# Strain-driven change of order in the cubic–tetragonal transition

## Statement

Let a crystal pass from a cubic to a tetragonal phase through a displacement $d$ of its oxygen atoms, coupled to a strain $e$. Let the free energy per formula unit, counted from the unstrained cubic state, be

$$F(d,e)=\frac{A}{2}d^2+\frac{B}{4}d^4+\frac{C}{6}d^6+g\,e\,d^2+\frac{K}{2}e^2, \tag{1}$$

with $C>0$ and $K>0$. If the strain is free, three results hold.

**Relaxation.** The strain follows the displacement, and its effect on the free energy is to lower the quartic coefficient:

$$e=-\frac{g\,d^2}{K},\qquad B_{\mathrm{eff}}=B-\frac{2g^2}{K}. \tag{2}$$

**Order.** For $B_{\mathrm{eff}}\ge 0$ the transition is continuous and takes place at $A=0$. For $B_{\mathrm{eff}}<0$ it is first order and takes place at $A=A_t$, where $|d|$ jumps between zero and $d_t$:

$$A_t=\frac{3B_{\mathrm{eff}}^2}{16C},\qquad d_t^2=-\frac{3B_{\mathrm{eff}}}{4C}. \tag{3}$$

**Change of order.** For $0<B<2g^2/K$ the transition is continuous when the strain is held at zero and first order when the strain is free.

Dropping the factor two in (2) is an error that can reverse the verdict on the order. In the model of Hf$_{0.5}$Zr$_{0.5}$O$_2$ defined below, whose coefficients are assumed, it predicts a continuous transition. The model in fact has a first-order transition, which lies 22.5 K higher and has a displacement jump of 0.122 Å.

## Premises and model alloy

The state is homogeneous and belongs to one tetragonal variant. The coordinate $d$ is the amplitude of a displacement in which neighbouring columns of oxygen atoms move in opposite directions along one cube axis. The cubic phase has $d=0$, and the states $d$ and $-d$ are equivalent, so $F$ is even in $d$. The dimensionless strain $e$ is the amplitude of a single strain mode, counted from the stress-free cubic state at the same temperature. A free strain is one on which no external stress acts, so that $F$ is minimised with respect to $e$ as well as $d$.

Equation (1) is taken as the whole free energy of the distortion, and the equilibrium state is its global minimum. The factors $1/2$, $1/4$ and $1/6$ are part of the definitions of $A$, $B$ and $C$; the coupling term carries no such factor. Temperature enters through

$$A=a\,(T-T_0),\qquad a>0, \tag{4}$$

and $B$, $C$, $g$ and $K$ are independent of temperature. A transition is called first order if the equilibrium value of $|d|$ jumps, and continuous if it tends to zero as the transition is approached from the tetragonal side. The boundary between the two cases is the tricritical point.

The model alloy Hf$_{1-x}$Zr$_x$O$_2$ is defined by linear interpolation of each coefficient $P$ among $B$, $C$, $g$, $K$ and $T_0$:

$$P(x)=(1-x)\,P(0)+x\,P(1). \tag{5}$$

Derived quantities such as $B_{\mathrm{eff}}$ are formed after this interpolation. The end-member values in the table are assumed, as is the slope $a$ = 1 meV/(K Å²) at all compositions. Every numerical result below is therefore a result for the model and makes no claim about the real oxide.

| Coefficient | Hf end, $x=0$ (assumed) | Zr end, $x=1$ (assumed) | Interpolated, $x$ = 0.5 |
|---|---|---|---|
| $B$ (eV/Å⁴) | 15 | 5 | 10 |
| $C$ (eV/Å⁶) | 200 | 400 | 300 |
| $g$ (eV/Å²) | 15 | 25 | 20 |
| $K$ (eV) | 60 | 40 | 50 |
| $T_0$ (K) | 2200 | 1800 | 2000 |

For Hf$_{0.5}$Zr$_{0.5}$O$_2$ the combination that competes with $B$ is $g^2/K$ = 8 eV/Å⁴.

## A wrong attempt

**The derivation in this section is wrong, and so is its conclusion.** Its lines are numbered W1 to W4, and its results carry the subscript w.

The strain is relaxed by setting $\partial F/\partial e=g\,d^2+Ke$ to zero:

$$e=-\frac{g\,d^2}{K}. \tag{W1}$$

The two terms of (1) that contain the strain then add up to

$$g\,e\,d^2+\frac{K}{2}e^2=-\frac{g^2d^4}{K}+\frac{1}{2}\,\frac{g^2d^4}{K}=-\frac{1}{2}\,\frac{g^2d^4}{K}. \tag{W2}$$

This contribution is quartic in $d$, and the attempt absorbs it into the quartic coefficient as

$$F_{\mathrm w}(d)=\frac{A}{2}d^2+\frac{B_{\mathrm w}}{4}d^4+\frac{C}{6}d^6,\qquad B_{\mathrm w}=B-\frac{g^2}{K}\quad\text{(wrong)}. \tag{W3}$$

For Hf$_{0.5}$Zr$_{0.5}$O$_2$ this gives $B_{\mathrm w}$ = 2 eV/Å⁴, which is positive. For $A\ge0$ no term of $F_{\mathrm w}$ is then negative, and the minimum is at $d=0$. For $A<0$ the minimum lies at the positive root in $d^2$ of $A+B_{\mathrm w}d^2+Cd^4=0$:

$$d_{\mathrm w}^2=\frac{-B_{\mathrm w}+\sqrt{B_{\mathrm w}^2-4AC}}{2C}. \tag{W4}$$

This root tends to zero as $A$ rises to zero.

**Wrong answer.** The strain lowers the quartic coefficient without changing its sign. The model alloy transforms continuously at $T_0$ = 2000 K, with no jump in displacement or strain and no latent heat, and it is cubic at all higher temperatures.

## The symptom

The wrong answer contradicts equation (1), from which it was supposed to follow. Two checks show this, and neither needs the correct solution.

### A state below the claimed minimum

The attempt asserts that above $T_0$ the lowest free energy is that of the cubic state, $F=0$. A single pair $(d,e)$ with $F<0$ at such a temperature refutes it. Take a temperature 5 K above $T_0$, a trial displacement of 0.1 Å, and the strain that (W1) assigns to it, $e$ = −0.400 %. The five terms of (1), evaluated one by one, are as follows.

| Term | Value (meV per formula unit) |
|---|---|
| $Ad^2/2$ | 0.025 |
| $Bd^4/4$ | 0.250 |
| $Cd^6/6$ | 0.050 |
| $g\,e\,d^2$ | -0.800 |
| $Ke^2/2$ | 0.400 |
| Sum, $F(d,e)$ | -0.075 |

The sum is negative. A tetragonal state thus lies below the cubic one at a temperature where the attempt declares the cubic phase stable. For the same state the polynomial (W3) returns 0.125 meV, which has the opposite sign. Eliminating a variable by substitution cannot change the value of a function, so $F_{\mathrm w}$ is not the function (1) evaluated at the relaxed strain.

### A force left over at the claimed equilibrium

At an equilibrium both partial derivatives of (1) vanish. The derivative with respect to the displacement is

$$\frac{\partial F}{\partial d}=A\,d+B\,d^3+C\,d^5+2g\,e\,d. \tag{6}$$

Insert the strain (W1) and the displacement (W4), and use $A+B_{\mathrm w}d_{\mathrm w}^2+Cd_{\mathrm w}^4=0$:

$$\frac{\partial F}{\partial d}=d_{\mathrm w}\left(A+B_{\mathrm w}d_{\mathrm w}^2+Cd_{\mathrm w}^4\right)-\frac{g^2d_{\mathrm w}^3}{K}=-\frac{g^2d_{\mathrm w}^3}{K}. \tag{7}$$

This is nonzero whenever $g$ and $d_{\mathrm w}$ are nonzero. At 1900 K the attempt gives $d_{\mathrm w}$ = 0.123 Å, and the derivative there is −0.0150 eV/Å. Its negative sign means that the free energy falls if the displacement grows: the attempt has stopped short of the minimum. Since the remainder is proportional to $g^2d^3/K$, the fault lies in the strain contribution to the quartic term.

## The faulty line

Lines (W1) and (W2) are correct, and (W4) follows correctly from the polynomial it is handed. The fault is in (W3). The quartic term of (1) is written as $B\,d^4/4$, so any addition to it has to be brought to the form of a coefficient times $d^4/4$ before it is combined with $B$:

$$-\frac{1}{2}\,\frac{g^2d^4}{K}=\left(-\frac{2g^2}{K}\right)\frac{d^4}{4}. \tag{8}$$

The attempt took $-g^2/K$, which is the coefficient of $d^4/2$, and added it to $B$, which is the coefficient of $d^4/4$. It thereby kept half of the energy that relaxation releases. The part it lost is

$$F_{\mathrm w}(d)-F\!\left(d,-\frac{g\,d^2}{K}\right)=\frac{g^2d^4}{4K}. \tag{9}$$

For the trial state this amounts to 0.200 meV, the gap between the two energies found above. The derivative of (9) with respect to $d$ is $g^2d^3/K$, which accounts for the remainder in (7). Both symptoms therefore come from this one line.

## The mended derivation

### Eliminating the strain

Completing the square in $e$ turns (1) into

$$F(d,e)=F_{\mathrm{eff}}(d)+\frac{K}{2}\left(e+\frac{g\,d^2}{K}\right)^2, \tag{10}$$

where

$$F_{\mathrm{eff}}(d)=\frac{A}{2}d^2+\frac14\left(B-\frac{2g^2}{K}\right)d^4+\frac{C}{6}d^6. \tag{11}$$

Because $K>0$, the square in (10) is non-negative, and it vanishes at $e=-gd^2/K$. The minima of $F$ are therefore those of $F_{\mathrm{eff}}$, taken at this strain, which proves (2). The coupling enters $B_{\mathrm{eff}}$ as $g^2$, so it lowers the quartic coefficient for either sign of $g$.

The force balance gives the same coefficient by a second route. With the relaxed strain, the last term of (6) is $-2g^2d^3/K$, so that

$$\frac{\partial F}{\partial d}=d\left(A+B_{\mathrm{eff}}\,d^2+C\,d^4\right)=\frac{\mathrm dF_{\mathrm{eff}}}{\mathrm dd}. \tag{12}$$

No force is left over at a stationary point of $F_{\mathrm{eff}}$.

### Stationary states

Write $u=d^2$. By (12), the stationary states are the cubic state $u=0$ and the real positive members of the pair

$$u_\pm=\frac{-B_{\mathrm{eff}}\pm\sqrt{B_{\mathrm{eff}}^2-4AC}}{2C}. \tag{13}$$

The second derivative of $F_{\mathrm{eff}}$ with respect to $d$ is $A+3B_{\mathrm{eff}}u+5Cu^2$. In the cubic state it equals $A$, so that state is a local minimum for $A>0$ and a maximum for $A<0$. At $u_\pm$, eliminating $A$ by the stationarity condition gives

$$2u_\pm\left(B_{\mathrm{eff}}+2Cu_\pm\right)=\pm\,2u_\pm\sqrt{B_{\mathrm{eff}}^2-4AC}. \tag{14}$$

Where the roots are distinct and positive, $u_+$ is thus a minimum and $u_-$ a maximum. Since $C>0$, the free energy grows without bound at large $|d|$, and the global minimum is either the cubic state or $u_+$.

### Continuous case

Let $B_{\mathrm{eff}}\ge0$. For $A\ge0$ the free energy (11) is positive at every $d\ne0$, and the cubic state is the equilibrium. For $A<0$ the equilibrium is $u_+$, which tends to zero as $A$ rises to zero. The transition is continuous and lies at $T_0$.

For $B_{\mathrm{eff}}>0$ the leading term of (13) is $u_+=-A/B_{\mathrm{eff}}$, so $|d|$ vanishes as $(T_0-T)^{1/2}$. At the tricritical point, $B_{\mathrm{eff}}=0$, the root is $u_+=\sqrt{-A/C}$, and $|d|$ vanishes as $(T_0-T)^{1/4}$.

### First-order case

Let $B_{\mathrm{eff}}<0$. A tetragonal state coexists with the cubic one when it is stationary and has the same free energy, $F_{\mathrm{eff}}=0$. For $u\ne0$ these two conditions read

$$A+B_{\mathrm{eff}}\,u+C\,u^2=0,\qquad A+\frac{B_{\mathrm{eff}}}{2}u+\frac{C}{3}u^2=0. \tag{15}$$

Their difference is $B_{\mathrm{eff}}u/2+2Cu^2/3=0$, whose nonzero root is $u_t=-3B_{\mathrm{eff}}/(4C)$. The first condition then gives

$$A_t=\frac{3B_{\mathrm{eff}}^2}{4C}-\frac{9B_{\mathrm{eff}}^2}{16C}=\frac{3B_{\mathrm{eff}}^2}{16C}. \tag{16}$$

That the global minimum changes at this point follows from rewriting (11) as

$$F_{\mathrm{eff}}=\frac{A-A_t}{2}\,u+\frac{C}{6}\,u\,(u-u_t)^2. \tag{17}$$

For $A>A_t$ the right side is positive at every $u>0$, so the cubic state is the equilibrium. For $A<A_t$ it is negative at $u=u_t$, so the equilibrium is the tetragonal state $u_+$. At $A=A_t$ equation (13) gives $u_+=u_t>0$. The displacement therefore jumps by $d_t=\sqrt{u_t}$, which proves (3).

By (4) and (2), the transition temperature and the strain of the tetragonal phase at the transition are

$$T_t=T_0+\frac{3B_{\mathrm{eff}}^2}{16\,a\,C},\qquad e_t=\frac{3g\,B_{\mathrm{eff}}}{4CK}. \tag{18}$$

Because $F$ is stationary in $d$ and $e$, the entropy relative to the cubic phase is given by the explicit temperature derivative, $-\partial F/\partial T=-a\,d^2/2$. The latent heat absorbed per formula unit on passing from the tetragonal to the cubic phase is

$$L=\tfrac12\,a\,T_t\,d_t^2. \tag{19}$$

The cubic state is a local minimum for $A>0$, and the tetragonal minimum exists as long as the square root in (13) is real and nonzero, that is, for $A<B_{\mathrm{eff}}^2/(4C)$. Both are local minima in a temperature interval that begins at $T_0$ and has the width

$$\Delta T_{\mathrm m}=\frac{B_{\mathrm{eff}}^2}{4\,a\,C}=\frac43\,(T_t-T_0). \tag{20}$$

### Free and restrained strain

If the strain is held at zero, (1) has the form (11) with $B$ in place of $B_{\mathrm{eff}}$. For $B>0$ the transition is then continuous. Releasing the strain makes it first order if $2g^2/K>B$, which proves the third result of the statement.

An elastic restraint on a film is modelled by adding $K_{\mathrm s}e^2/2$ to (1), with $K_{\mathrm s}\ge0$. This replaces $K$ by $K+K_{\mathrm s}$ throughout. For $B>0$ the transition is first order when

$$K_{\mathrm s}<\frac{2g^2}{B}-K. \tag{21}$$

For the model Hf$_{0.5}$Zr$_{0.5}$O$_2$ the right side is 30 eV per formula unit. The wrong coefficient can be written as $B_{\mathrm w}=B-2g^2/(K+K)$, so the polynomial of the attempt is the one that belongs to a restraint $K_{\mathrm s}=K$ = 50 eV. This exceeds the limit (21): the slip acts on the displacement like a restraint stiff enough to remove the first-order transition.

## Size of the error

### The model Hf$_{0.5}$Zr$_{0.5}$O$_2$

Relaxation lowers the quartic coefficient by $2g^2/K$ = 16 eV/Å⁴, and the attempt lowers it by half as much. The bare coefficient, $B$ = 10 eV/Å⁴, lies between these two amounts, so the results differ in sign. The table sets the attempt beside the values from (2), (3), (13) and (18) to (20).

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Quartic coefficient (eV/Å⁴) | 2 | −6 |
| Order of the transition | continuous | first |
| $A$ at the transition (meV/Å²) | 0 | 22.5 |
| Transition temperature (K) | 2000.0 | 2022.5 |
| Displacement jump (Å) | 0 | 0.122 |
| Strain jump (%) | 0 | −0.600 |
| Latent heat (meV per formula unit) | 0 | 15.2 |
| Interval with both phases locally stable (K) | 0 | 30.0 |
| Displacement at 1900 K (Å) | 0.123 | 0.176 |
| Strain at 1900 K (%) | −0.609 | −1.23 |

The attempt puts the transition 22.5 K too low, which is 1.1 % of the transition temperature. It misses the two jumps, the latent heat and the interval of metastability altogether. The error persists below $T_0$, where both calculations give a tetragonal phase: at 1900 K the displacement is too small by 30 % and the magnitude of the strain by 51 %.

A jump from $d_t$ = 0.122 Å to zero at $T_t$ = 2022.5 K ends the mended curve of $|d|$ against temperature, whereas the curve of the attempt falls continuously to zero at $T_0$ = 2000 K. Both are drawn for the model Hf$_{0.5}$Zr$_{0.5}$O$_2$ with free strain, from (13) and (W4) respectively. The attempt lies below the equilibrium displacement throughout the tetragonal phase.

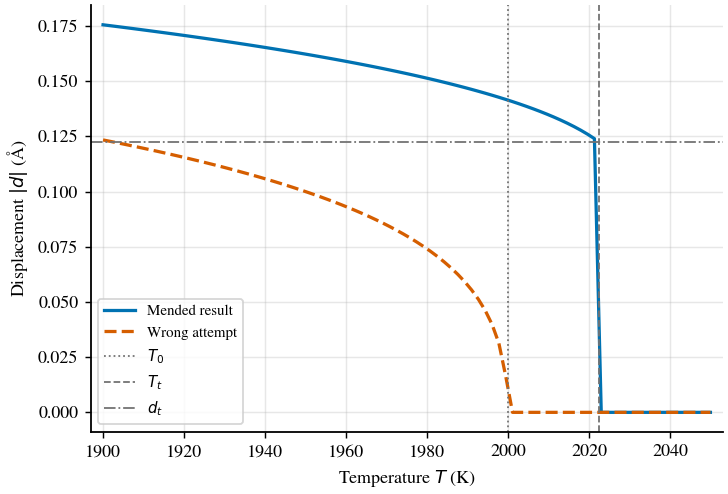

### Dependence on coupling and composition

For $B>0$ and $g\ne0$ define the coupling ratio $r=g^2/(KB)$, so that

$$B_{\mathrm{eff}}=B\,(1-2r),\qquad B_{\mathrm w}=B\,(1-r). \tag{22}$$

The predictions of the attempt at any $r$ follow from the analysis of (11) with $B_{\mathrm w}$ in place of $B_{\mathrm{eff}}$. There are three ranges.

- **For $r\le1/2$** both calculations give a continuous transition at $T_0$. The ratio of the wrong to the correct $d^2$ tends to $(1-2r)/(1-r)$ as $T$ rises to $T_0$, so the attempt has the right order and too small an amplitude.
- **For $1/2<r\le1$** the attempt gives a continuous transition where the correct one is first order.
- **For $r>1$** both give a first-order transition. The ratio of the wrong to the correct $d_t^2$ is $(r-1)/(2r-1)$, which is below $1/2$ because $2(r-1)<2r-1$. The ratio for $T_t-T_0$ is the square of this and is below $1/4$.

In the model alloy $g$ rises with $x$ while $B$ and $K$ fall, and all three stay positive, so $r$ rises monotonically. The following three compositions fall one in each range.

| $x$ | $r$ | $B_{\mathrm w}$ (eV/Å⁴) | $B_{\mathrm{eff}}$ (eV/Å⁴) | Wrong $T_t-T_0$ (K) | Correct $T_t-T_0$ (K) |
|---|---|---|---|---|---|
| 0.25 | 0.445 | 6.93 | 1.36 | 0 | 0 |
| 0.5 | 0.800 | 2 | −6 | 0 | 22.5 |
| 0.75 | 1.50 | −3.75 | −15 | 7.5 | 120.5 |

The tricritical composition of the model solves $B(x)K(x)=2g(x)^2$ and is $x$ = 0.300. The attempt solves $B(x)K(x)=g(x)^2$ instead and finds $x$ = 0.592, too high by 0.292 in zirconium fraction. It assigns the wrong order to every composition between these two values, and Hf$_{0.5}$Zr$_{0.5}$O$_2$ is one of them.